\section{Collapse of orientations between the \{100\} and \{110\} rates}

\subsection{Rate model and conventions}

The etching of silicon in a KOH solution is modelled by two rates, $R_{100}$ and $R_{110}$, and a rule that interpolates between them. The cavity is a prism along $[001]$, so its shape is a curve in the $(001)$ plane, with $x$ along $[100]$ and $y$ along $[010]$. The unit normal $\mathbf n$ points from the cavity into the solid, and $\boldsymbol\tau$ is its derivative with respect to the angle $\theta$ from $[100]$:
\begin{equation}
\mathbf n(\theta)=(\cos\theta,\sin\theta),\qquad
\boldsymbol\tau(\theta)=(-\sin\theta,\cos\theta).
\end{equation}
The rate $R(\theta)>0$ is the speed of the front along $\mathbf n$. It is constant in time and has the fourfold and mirror symmetry of the zone. The sector $0\le\theta\le\pi/4$, from $(100)$ to $(110)$, therefore fixes all eight sectors.

Linear interpolation here means linear in the components of the normal, not in the angle:
\begin{equation}
R(\theta)=\mathbf V\cdot\mathbf n(\theta)=V_x\cos\theta+V_y\sin\theta,
\qquad 0\le\theta\le\pi/4 .
\label{eq:linear}
\end{equation}
The conditions $R(0)=R_{100}$ and $R(\pi/4)=R_{110}$ determine the constant vector
\begin{equation}
\mathbf V=\left(R_{100},\ \sqrt2\,R_{110}-R_{100}\right).
\label{eq:V}
\end{equation}
The numerical model uses the assumed rates $R_{100}=20$ nm/s and $R_{110}=25$ nm/s. They give $V_x=20$ nm/s and $V_y=15.4$ nm/s. All rates and lengths below belong to this model.

\subsection{General statement}

A convex cavity is described by its support function $h(\theta,t)$, the largest value of $\mathbf x\cdot\mathbf n(\theta)$ over the cavity. The line $\mathbf x\cdot\mathbf n=h$ touches the front, and the law of motion is
\begin{equation}
\frac{\partial h}{\partial t}=R(\theta).
\label{eq:law}
\end{equation}
On a smooth arc, let $\mathbf x(\theta,t)$ be the point with normal $\mathbf n(\theta)$. Since the tangent is orthogonal to $\mathbf n$, differentiation of $h=\mathbf x\cdot\mathbf n$ gives $h'=\mathbf x\cdot\boldsymbol\tau$, where the prime denotes $\partial/\partial\theta$. Hence
\begin{equation}
\mathbf x=h\,\mathbf n+h'\boldsymbol\tau,\qquad
\frac{\partial\mathbf x}{\partial\theta}=(h+h'')\,\boldsymbol\tau .
\end{equation}
The radius of curvature is $\rho=h+h''$. The time derivatives at fixed orientation follow from Eq.~\eqref{eq:law}:
\begin{equation}
\frac{\partial\mathbf x}{\partial t}=R\,\mathbf n+R'\boldsymbol\tau,\qquad
\frac{\partial\rho}{\partial t}=R+R'' .
\label{eq:general}
\end{equation}
For the linear rate, $R'=\mathbf V\cdot\boldsymbol\tau$ and $R''=-\mathbf V\cdot\mathbf n$. Equation~\eqref{eq:general} then reduces to
\begin{equation}
\frac{\partial\mathbf x}{\partial t}=\mathbf V,\qquad R+R''=0 .
\end{equation}
Every orientation inside the sector moves with the same velocity, and the arc is translated without change of shape.

The self-similar cavity starts from a point, so $h=Rt$. Every orientation inside the sector then lies at $\mathbf x=\mathbf Vt$. The sector has become one corner of the cross-section, which is one edge of the prism.

The cavity must also remain convex where two sectors meet. At $\theta=0$ the mirror image of $\mathbf V$ is $(V_x,-V_y)$, and the two corners separate along the $(100)$ facet at the rate $2V_y$. At $\theta=\pi/4$ the mirror image is $(V_y,V_x)$, and the corners separate at $\sqrt2\,(V_x-V_y)$. The facet lengths of the self-similar cavity are thus
\begin{equation}
L_{100}=2\left(\sqrt2\,R_{110}-R_{100}\right)t,\qquad
L_{110}=2\left(\sqrt2\,R_{100}-R_{110}\right)t .
\label{eq:facets}
\end{equation}
Both are positive when
\begin{equation}
\frac{1}{\sqrt2}<\frac{R_{110}}{R_{100}}<\sqrt2 ,
\label{eq:window}
\end{equation}
which is the condition $0<V_y<V_x$ that $\mathbf V$ points into its own sector. This condition is a premise of what follows. The assumed ratio $1.25$ satisfies it. The self-similar cavity is then an octagon whose eight corners each hold one sector. The normal turns by $\pi/4$ at a corner, so the interior angle is $3\pi/4$.

\subsection{Smallest model: one edge between two facets}

The smallest polygon that can display the collapse has one intermediate orientation. The plane $(210)$ serves, because its normal is a simple combination of the two end normals:
\begin{equation}
\sqrt5\,\mathbf n_{210}=\mathbf n_{100}+\sqrt2\,\mathbf n_{110}.
\end{equation}
The linear rule gives it the rate
\begin{equation}
R_{210}=\frac{R_{100}+\sqrt2\,R_{110}}{\sqrt5},
\label{eq:r210}
\end{equation}
which is $24.8$ nm/s.

Let three successive edges have support values $h_1,h_2,h_3$, and let the normal turn by $\alpha$ from the first to the second and by $\beta$ from the second to the third. A point on the middle edge is $\mathbf x=h_2\mathbf n_2+u\boldsymbol\tau_2$. With $\mathbf n_1\cdot\boldsymbol\tau_2=-\sin\alpha$ and $\mathbf n_3\cdot\boldsymbol\tau_2=\sin\beta$, its two ends lie at
\begin{equation}
u_-=\frac{h_2\cos\alpha-h_1}{\sin\alpha},\qquad
u_+=\frac{h_3-h_2\cos\beta}{\sin\beta}.
\end{equation}
The length of the middle edge is their difference:
\begin{equation}
\ell=\frac{h_1-h_2\cos\alpha}{\sin\alpha}+\frac{h_3-h_2\cos\beta}{\sin\beta}.
\label{eq:length}
\end{equation}
For the sequence $(100)$, $(210)$, $(110)$ the angles obey $\sin\alpha=1/\sqrt5$, $\cos\alpha=2/\sqrt5$, $\sin\beta=1/\sqrt{10}$ and $\cos\beta=3/\sqrt{10}$. Each support value grows at its own rate, so
\begin{equation}
\frac{d\ell_{210}}{dt}=\sqrt5\,R_{100}+\sqrt{10}\,R_{110}-5R_{210}.
\label{eq:growth}
\end{equation}
This vanishes precisely when $R_{210}$ has the value in Eq.~\eqref{eq:r210}. The edge then keeps its length while it moves.

Its velocity follows from its corners. The corner with $(100)$ lies at $(h_{100},\sqrt5\,h_{210}-2h_{100})$, and the corner with $(110)$ lies at $(\sqrt5\,h_{210}-\sqrt2\,h_{110},\,2\sqrt2\,h_{110}-\sqrt5\,h_{210})$. Replacing each support value by its rate and using Eq.~\eqref{eq:r210} gives $\mathbf V$ for both corners. The intermediate edge is translated rigidly.

\subsection{Closed cavity in numbers}

The symmetry of the zone completes the three edges to a polygon with four $\{100\}$, eight $\{210\}$ and four $\{110\}$ edges. Let all edges of the seed touch a circle of radius $r_0=50$ nm. Equation~\eqref{eq:length}, applied to each type of edge, gives
\begin{align}
\ell_{210}(t)&=\ell_0=\left(\sqrt5+\sqrt{10}-5\right)r_0,\\
\ell_{100}(t)&=2\left(\sqrt5-2\right)r_0+2\left(\sqrt2\,R_{110}-R_{100}\right)t,\\
\ell_{110}(t)&=2\left(\sqrt{10}-3\right)r_0+2\left(\sqrt2\,R_{100}-R_{110}\right)t .
\end{align}
The growth rates of the two facets are $30.7$ nm/s for $\{100\}$ and $6.57$ nm/s for $\{110\}$, as in Eq.~\eqref{eq:facets}. The perimeter is
\begin{equation}
P(t)=16\,\ell_0+8\left(\sqrt2-1\right)\left(R_{100}+R_{110}\right)t ,
\end{equation}
and the intermediate edges occupy the fraction
\begin{equation}
s(t)=\frac{8\ell_0}{P(t)}
=\frac{\ell_0}{2\ell_0+(\sqrt2-1)(R_{100}+R_{110})\,t}.
\label{eq:share}
\end{equation}
This fraction falls from $1/2$ to zero as $t\to\infty$. In coordinates scaled by $1/t$, the length $\ell_0/t$ tends to zero and both ends of the edge tend to $\mathbf V$. The polygon approaches the self-similar octagon.

A circular seed of radius $r_0$ gives the corresponding continuum result. Each sector keeps its arc of length $\pi r_0/4$, while the facets grow from zero length according to Eq.~\eqref{eq:facets}. The arcs occupy the fraction
\begin{equation}
s_{\rm c}(t)=\frac{2\pi r_0}{2\pi r_0+8(\sqrt2-1)(R_{100}+R_{110})\,t}.
\end{equation}
The two seeds compare as follows, with lengths in nm and times in s:
\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ & $\ell_{210}$ & $\ell_{100}$ & $\ell_{110}$ & $s$ & $s_{\rm c}$\\
\hline
0 & 19.9 & 23.6 & 16.2 & 1/2 & 1\\
5 & 19.9 & 177 & 49.1 & 0.150 & 0.296\\
25 & 19.9 & 791 & 180 & 0.0394 & 0.0777\\
\hline
\end{tabular}
\end{center}
Both fractions decay as $1/t$ at long times, and their ratio $s_{\rm c}/s$ tends to $\pi r_0/(4\ell_0)=1.97$. The seed shape sets the length that is carried along. It does not affect the growth rates of the facets.

The plot below shows both fractions against time on logarithmic axes, for $R_{100}=20$ nm/s, $R_{110}=25$ nm/s and $r_0=50$ nm. Each curve stays near its initial value at short times, 1/2 for the polygonal seed and 1 for the circular one, and then bends into the $1/t$ decay. There the two curves run parallel, because their ratio has become constant.

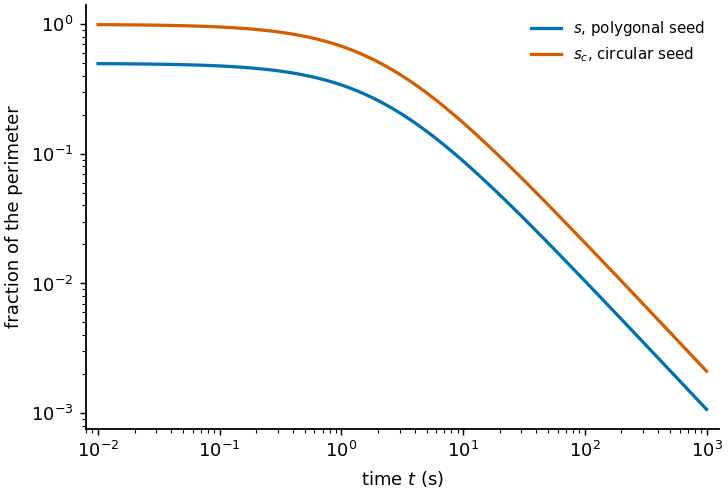

\subsection{Comparison with the general statement}

The polygon satisfies the continuum law for every orientation, not just for its own edges. At a corner $\mathbf x_{\rm c}$ between $(100)$ and $(210)$, or between $(210)$ and $(110)$, each intermediate normal has the support value $h=\mathbf x_{\rm c}\cdot\mathbf n$. The corner moves with $\mathbf V$, so
\begin{equation}
\frac{\partial h}{\partial t}=\mathbf V\cdot\mathbf n=R(\theta),
\end{equation}
in agreement with Eq.~\eqref{eq:law}. An intermediate edge inserted at the corner with zero length keeps zero length.

The edge model and the differential condition are also linked for a general rate. Let $R$ be twice continuously differentiable on $[\theta_1,\theta_3]$, with $\theta_2=\theta_1+\alpha$, $\theta_3=\theta_2+\beta$ and $0<\alpha,\beta<\pi$. Integration by parts gives
\begin{align}
\int_{\theta_1}^{\theta_2}\!\sin(\theta-\theta_1)(R+R'')\,d\theta
&=R_1-R_2\cos\alpha+R_2'\sin\alpha,\\
\int_{\theta_2}^{\theta_3}\!\sin(\theta_3-\theta)(R+R'')\,d\theta
&=R_3-R_2\cos\beta-R_2'\sin\beta .
\end{align}
Dividing by $\sin\alpha$ and $\sin\beta$ and adding removes $R_2'$. The time derivative of Eq.~\eqref{eq:length} remains:
\begin{equation}
\frac{d\ell}{dt}=\int_{\theta_1}^{\theta_3}w(\theta)\,(R+R'')\,d\theta,
\label{eq:bridge}
\end{equation}
with the weight
\begin{equation}
w(\theta)=
\begin{cases}
\sin(\theta-\theta_1)/\sin\alpha, & \theta_1\le\theta\le\theta_2,\\
\sin(\theta_3-\theta)/\sin\beta, & \theta_2\le\theta\le\theta_3 .
\end{cases}
\end{equation}
The growth of an edge is thus a weighted integral of the continuum quantity $R+R''$. If this quantity vanishes throughout the sector, every intermediate edge whose two neighbours also have normals in the same sector, end orientations included, keeps its length, whatever the number of edges.

Interpolation linear in the angle gives a different result:
\begin{equation}
R_{\rm a}(\theta)=R_{100}+\frac{4\theta}{\pi}\left(R_{110}-R_{100}\right),
\qquad R_{\rm a}+R_{\rm a}''=R_{\rm a}>0 .
\end{equation}
It has the same end values, but at $\theta_{210}=\arctan(1/2)$ it gives $23.0$ nm/s instead of $24.8$ nm/s. By Eq.~\eqref{eq:growth}, the $(210)$ edge then lengthens at $9.02$ nm/s while it and its two neighbours are present. The collapse therefore follows from the rule $R=\mathbf V\cdot\mathbf n$ and not from the two end rates alone.